# Base transport in an npn transistor at arbitrary injection level (Webster effect)

## Problem

An npn bipolar transistor has a uniformly doped p-type base of width $W_B$ and acceptor concentration $N_A$. It operates in forward active mode.

(a) Find the collector current density $J_C$ as a function of the electron concentration $n_0$ at the emitter edge of the base, for any ratio $n_0/N_A$.

(b) Relate $n_0$ to the base-emitter voltage $V_{BE}$ and find the slope of $\ln J_C$ against $V_{BE}$.

(c) Find the base transit time $\tau_B$ and its two limits.

(d) Find the current gain $\beta$ when the base current consists of holes injected into the emitter.

(e) Find the condition under which the hole current may be left out of the base field.

(f) Evaluate the results for a 4H-SiC power transistor with $N_A=$ 2 × 10¹⁷ cm$^{-3}$ and $W_B=$ 700 nm at 300 K and $J_C=$ 10000 A/cm$^2$.

## Premises and conventions

The coordinate $x$ runs from the emitter edge of the neutral base, $x=0$, to its collector edge, $x=W_B$. Electrons move towards $+x$, so the conventional current flows towards $-x$. The symbols $J_C$ and $J_B$ denote positive magnitudes per unit area. The elementary charge is $q>0$, and $V_T=k_BT/q$.

1. The problem is one-dimensional and steady. All acceptors are ionised, $N_A$ is uniform and $W_B$ is fixed.
2. The base is quasi-neutral: $p=n+N_A$.
3. The diffusivities $D_n$ and $D_p$ are constant and obey the Einstein relation $D=\mu V_T$.
4. Recombination in the base is left out, so the electron current is the same at every $x$.
5. The hole current along $x$ is set to zero in the base. Part (e) derives the condition for this.
6. The collector junction removes all arriving electrons: $n(W_B)=0$.
7. Boltzmann statistics hold, and the quasi-Fermi levels are flat across the emitter space-charge region. $V_{BE}$ is the junction voltage, without ohmic drops, and $e^{V_{BE}/V_T}\gg1$.
8. The emitter has uniform donor concentration $N_E$, width $W_E$ and hole diffusivity $D_E$. It stays in low injection, has no recombination in its interior, and has zero excess hole concentration at its contact. Its intrinsic concentration $n_i$ equals that of the base.

## Solution

### (a) Collector current

**Field in the base.** The hole current density along $+x$ is
$$J_p=q\mu_p pE-qD_p\frac{dp}{dx}.$$
Setting it to zero and using the Einstein relation gives
$$E=\frac{V_T}{p}\frac{dp}{dx}.$$
Neutrality with uniform $N_A$ gives $dp/dx=dn/dx$, hence
$$E=\frac{V_T}{n+N_A}\frac{dn}{dx}.$$
Since $n$ falls towards the collector, $E$ is negative. It drives electrons towards the collector and so assists diffusion.

**Electron current.** The electron current density along $+x$ is
$$J_n=q\mu_n nE+qD_n\frac{dn}{dx}.$$
Inserting the field and $\mu_nV_T=D_n$,
$$J_n=qD_n\left(1+\frac{n}{n+N_A}\right)\frac{dn}{dx}=qD_n\,\frac{2n+N_A}{n+N_A}\,\frac{dn}{dx}.$$
The bracket is an enhancement factor for the diffusivity. It tends to 1 for $n\ll N_A$ and to 2 for $n\gg N_A$. In the second limit drift and diffusion carry equal shares of the current.

**Integration.** With $J_C=-J_n$ independent of $x$, integration over the base gives
$$J_CW_B=-qD_n\int_{n_0}^{0}\frac{2n+N_A}{n+N_A}\,dn=qD_n\int_0^{n_0}\left(2-\frac{N_A}{n+N_A}\right)dn.$$
Therefore
$$\boxed{J_C=\frac{qD_n}{W_B}\left[2n_0-N_A\ln\left(1+\frac{n_0}{N_A}\right)\right]}$$

It is convenient to define
$$u=\frac{n_0}{N_A},\qquad J_0=\frac{qD_nN_A}{W_B},\qquad F(u)=2u-\ln(1+u).$$
Then $J_C=J_0F(u)$. The derivative
$$F'(u)=\frac{1+2u}{1+u}$$
is positive, so each value of $J_C$ belongs to one value of $u$.

**Limits.** For $u\ll1$, $\ln(1+u)\to u$ and $J_C\to qD_nn_0/W_B$. For $u\gg1$ the logarithm is small compared with $2u$, and $J_C\to2qD_nn_0/W_B$. At equal $n_0$ the high-injection current is twice the value given by diffusion alone.

**Profile.** Integrating from $x$ to $W_B$ instead of from 0 gives
$$\frac{x}{W_B}=1-\frac{F(n/N_A)}{F(u)}.$$
This fixes $n(x)$ implicitly.

### (b) Dependence on the base-emitter voltage

Under premise 7 the quasi-Fermi levels at $x=0$ are separated by $qV_{BE}$. The carrier product there is
$$n_0(n_0+N_A)=n_i^2e^{V_{BE}/V_T}.$$
Dividing by $N_A^2$ and defining $w=(n_i/N_A)^2e^{V_{BE}/V_T}$ gives $u^2+u=w$. The positive root is
$$u=\frac{\sqrt{1+4w}-1}{2}.$$
Together with $J_C=J_0F(u)$, this gives the current at any voltage within the premises.

**Slope.** From $\ln w=V_{BE}/V_T+\text{const}$,
$$\frac{1}{V_T}\frac{dV_{BE}}{du}=\frac{1+2u}{u(1+u)}.$$
Also,
$$\frac{d\ln J_C}{du}=\frac{F'}{F}=\frac{1+2u}{(1+u)F}.$$
The quotient is
$$V_T\frac{d\ln J_C}{dV_{BE}}=\frac{u}{F(u)}=\frac1m,\qquad m=2-\frac{\ln(1+u)}{u}.$$
Because
$$\frac{\ln(1+u)}{u}=\int_0^1\frac{ds}{1+us}$$
decreases from 1 to 0 as $u$ grows, the ideality factor $m$ rises steadily from 1 to 2.

The limiting current laws are
$$J_C\to\frac{qD_nn_i^2}{N_AW_B}e^{V_{BE}/V_T}\quad(u\ll1),$$
$$J_C\to\frac{2qD_nn_i}{W_B}e^{V_{BE}/(2V_T)}\quad(u\gg1).$$
The second follows from $n_0\to n_ie^{V_{BE}/(2V_T)}$.

The passage from the first limiting law to the second appears when $J_C/J_0$ is plotted against $w$, which is proportional to $e^{V_{BE}/V_T}$ at fixed $N_A$ and temperature; in these variables the two laws read $J_C/J_0=w$ and $J_C/J_0=2\sqrt w$. The full result stays below both lines and approaches one at each end. At their crossing, $w=4$, it reaches only 0.55 of the value that both laws give.

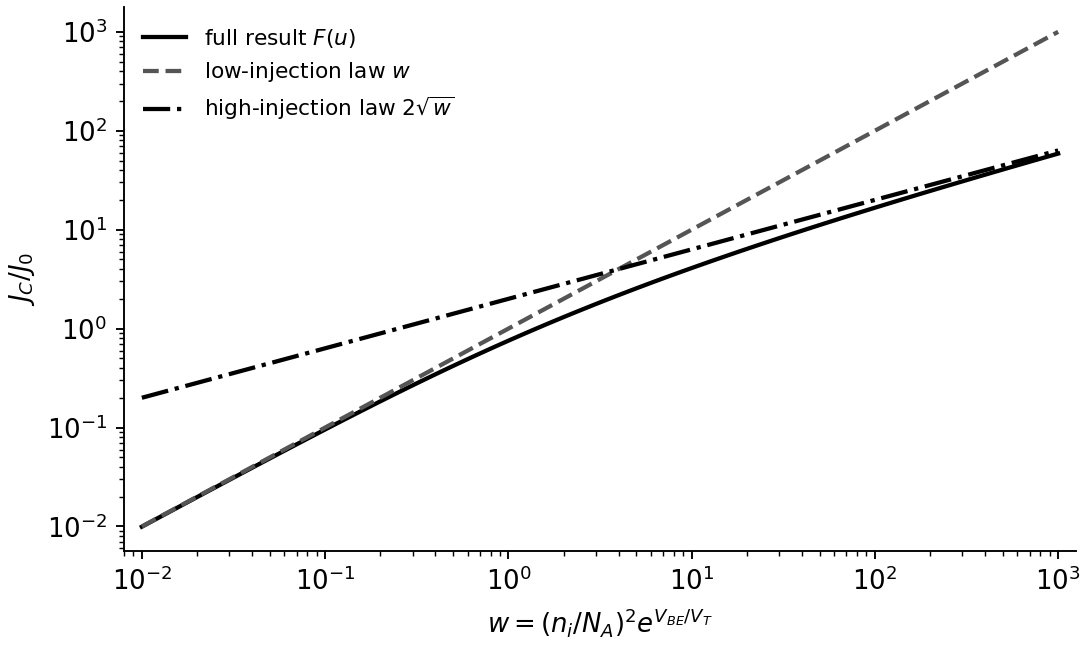

### (c) Base transit time

The transit time is defined as the stored electron charge per unit area divided by the collector current density:
$$\tau_B=\frac{Q_B}{J_C},\qquad Q_B=q\int_0^{W_B}n\,dx.$$
The transport equation of part (a) gives
$$dx=-\frac{qD_n}{J_C}\,\frac{2n+N_A}{n+N_A}\,dn.$$
Changing the integration variable from $x$ to $n$,
$$Q_B=\frac{q^2D_n}{J_C}\int_0^{n_0}\frac{n(2n+N_A)}{n+N_A}\,dn.$$
Polynomial division gives
$$\frac{n(2n+N_A)}{n+N_A}=2n-N_A+\frac{N_A^2}{n+N_A}.$$
The integral is therefore $N_A^2G(u)$ with
$$G(u)=u^2-u+\ln(1+u).$$
Using $J_C=J_0F$,
$$Q_B=qN_AW_B\frac{G}{F},\qquad \boxed{\tau_B=\frac{W_B^2}{D_n}\,\frac{G(u)}{F(u)^2}}$$

**Limits.** For small $u$, $\ln(1+u)=u-u^2/2+\dots$, so $G\to u^2/2$ and $F\to u$. For large $u$, $G\to u^2$ and $F\to2u$. Hence
$$\tau_B\to\frac{W_B^2}{2D_n}\quad(u\ll1),\qquad \tau_B\to\frac{W_B^2}{4D_n}\quad(u\gg1).$$

**Bounds between the limits.** Differentiation gives $G'=uF'$. For $u>0$ we have $0<\ln(1+u)<u$, so $u<F<2u$, which is the same as $F/2<u<F$. Multiplying by $F'>0$ gives
$$\tfrac12FF'<G'<FF'.$$
Integrating from 0, where $F=G=0$, gives $F^2/4<G<F^2/2$. The transit time therefore lies between $W_B^2/(4D_n)$ and $W_B^2/(2D_n)$ at every finite injection level.

**Check through the hole charge.** The electron current can also be written
$$J_n=\frac{qD_n}{p}\frac{d(pn)}{dx},$$
because $d(pn)/dx=(2n+N_A)\,dn/dx$. Multiplying by $p$ and integrating over the base gives
$$J_C\int_0^{W_B}p\,dx=qD_n\,n_0(n_0+N_A).$$
The hole integral is $N_AW_B+Q_B/q=N_AW_B(1+G/F)$. The relation therefore requires $F+G=u(1+u)$, and adding the two definitions confirms it.

### (d) Current gain

At the emitter side of the junction the hole concentration is $n_i^2e^{V_{BE}/V_T}/N_E$. Without recombination in the emitter interior the hole profile is linear and falls to zero excess at the contact. With $e^{V_{BE}/V_T}\gg1$,
$$J_B=\frac{qD_En_i^2}{N_EW_E}e^{V_{BE}/V_T}=\frac{qD_E}{N_EW_E}N_A^2\,u(1+u).$$
Dividing $J_C=J_0F$ by this expression gives
$$\boxed{\beta=\beta_0\,\frac{F(u)}{u(1+u)}},\qquad \beta_0=\frac{D_nN_EW_E}{D_EN_AW_B}.$$
For $u\ll1$ the fraction tends to 1, so $\beta_0$ is the low-injection gain. With $F+G=u(1+u)$,
$$\frac{\beta}{\beta_0}=\frac{1}{1+G/F}=\frac{N_AW_B}{\int_0^{W_B}p\,dx}.$$
The gain falls by the factor by which the hole charge of the base grows.

For $u\gg1$, $\beta/\beta_0\to2/u$ and $J_C/J_0\to2u$. Eliminating $u$,
$$\beta\to\frac{4\beta_0J_0}{J_C}.$$
The collector current grows as $e^{V_{BE}/(2V_T)}$ while the base current grows as $e^{V_{BE}/V_T}$, hence the inverse proportionality.

**Role of premise 8.** The fall of $\beta$ depends on the origin of the base current. Suppose instead that $J_B$ came from weak recombination in the base with a constant electron lifetime $\tau_n\gg\tau_B$. To leading order $J_B=Q_B/\tau_n$, so $\beta=\tau_n/\tau_B$. By part (c) this gain would rise by a factor of 2 from low to high injection.

### (e) Condition for leaving out the hole current

Let the holes enter the base laterally from its contact and leave through the emitter. The hole current towards $-x$ then has a magnitude $J_h(x)$ with $0\le J_h\le J_B$. Setting $J_p=-J_h$ gives
$$E=\frac{V_T}{p}\frac{dp}{dx}-\frac{J_h}{q\mu_pp}.$$
With $b=\mu_n/\mu_p=D_n/D_p$, the electron equation becomes
$$J_C=-qD_n\left(1+\frac np\right)\frac{dn}{dx}+b\,\frac np\,J_h.$$
Averaging over the base at fixed $n_0$ gives
$$J_C=J_0F(u)+\Delta,\qquad \Delta=\frac{b}{W_B}\int_0^{W_B}\frac np\,J_h\,dx.$$
As long as $n$ falls from $n_0$ to 0 across the base, $n/p\le u/(1+u)$. With $\beta=J_0F/J_B$ from part (d),
$$0\le\frac{\Delta}{J_0F}\le\frac{b}{\beta}\,\frac{u}{1+u}.$$
Premise 5 is therefore justified when $\beta\gg b\,u/(1+u)$. At high injection this reads $\beta\gg b$. Combined with $\beta\to4\beta_0J_0/J_C$ and $u\gg1$, the $1/J_C$ law holds in the window
$$2J_0\ll J_C\ll\frac{4\beta_0J_0}{b}.$$

### (f) Numerical illustration: 4H-SiC power transistor

**Data.** The doping, width, temperature and current density are those of the problem. The band gap is $E_g=$ 3.26 eV (compiled value, Daiki Deguchi 2016, temperature not stated), used here as the gap at 300 K.

The following are assumed model parameters: $D_n=$ 10 cm$^2$/s and $D_p=$ 2 cm$^2$/s in the base, low-injection gain $\beta_0=$ 200, and effective densities of states $N_c=$ 2 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$. The results belong to this model transistor.

**Injection level.** The current scale is
$$J_0=\frac{qD_nN_A}{W_B},$$
which equals 4580 A/cm$^2$. The equation to solve is $2u-\ln(1+u)=J_C/J_0$, with right-hand side 2.18. Its root is $u=$ 1.56. Hence $n_0=$ 3.13 × 10¹⁷ cm$^{-3}$ and $p_0=n_0+N_A=$ 5.13 × 10¹⁷ cm$^{-3}$. The injected electron concentration exceeds the doping.

**Voltage.** From $n_i^2=N_cN_ve^{-E_g/(k_BT)}$ the intrinsic concentration is 8.28 × 10⁻⁹ cm$^{-3}$. Then
$$V_{BE}=V_T\ln\frac{n_0p_0}{n_i^2},$$
which equals 3.058 V. The low-injection law would require $w=F(u)$ for the same current, whereas the full result requires $w=u(1+u)$. The additional voltage is $V_T\ln[u(1+u)/F]=$ 15.7 mV. The ideality factor at this point is $m=F/u=$ 1.40.

Both $n_0/N_c$ and $p_0/N_v$ are below $e^{-3}$. In the Boltzmann expressions, each quasi-Fermi level at $x=0$ thus lies more than $3k_BT$ inside the gap.

**Transit time.** The low-injection value $W_B^2/(2D_n)$ is 245 ps and the high-injection limit $W_B^2/(4D_n)$ is 122 ps. At the operating point
$$\tau_B=\frac{W_B^2}{D_n}\frac{G}{F^2},$$
which equals 187 ps and lies between the two.

**Gain.** The reduction factor is $F/[u(1+u)]=$ 0.545, so $\beta=$ 109.

**Hole-current check.** With $b=D_n/D_p=$ 5.00, the bound of part (e) gives $\Delta/(J_0F)\le$ 0.0280. At the calculated $n_0$, the omitted hole current would raise $J_C$ by less than 5 percent.

**Answer.** At $J_C=$ 10000 A/cm$^2$ the model transistor has $n_0/N_A=$ 1.56, $V_{BE}=$ 3.058 V, $\tau_B=$ 187 ps and $\beta=$ 109.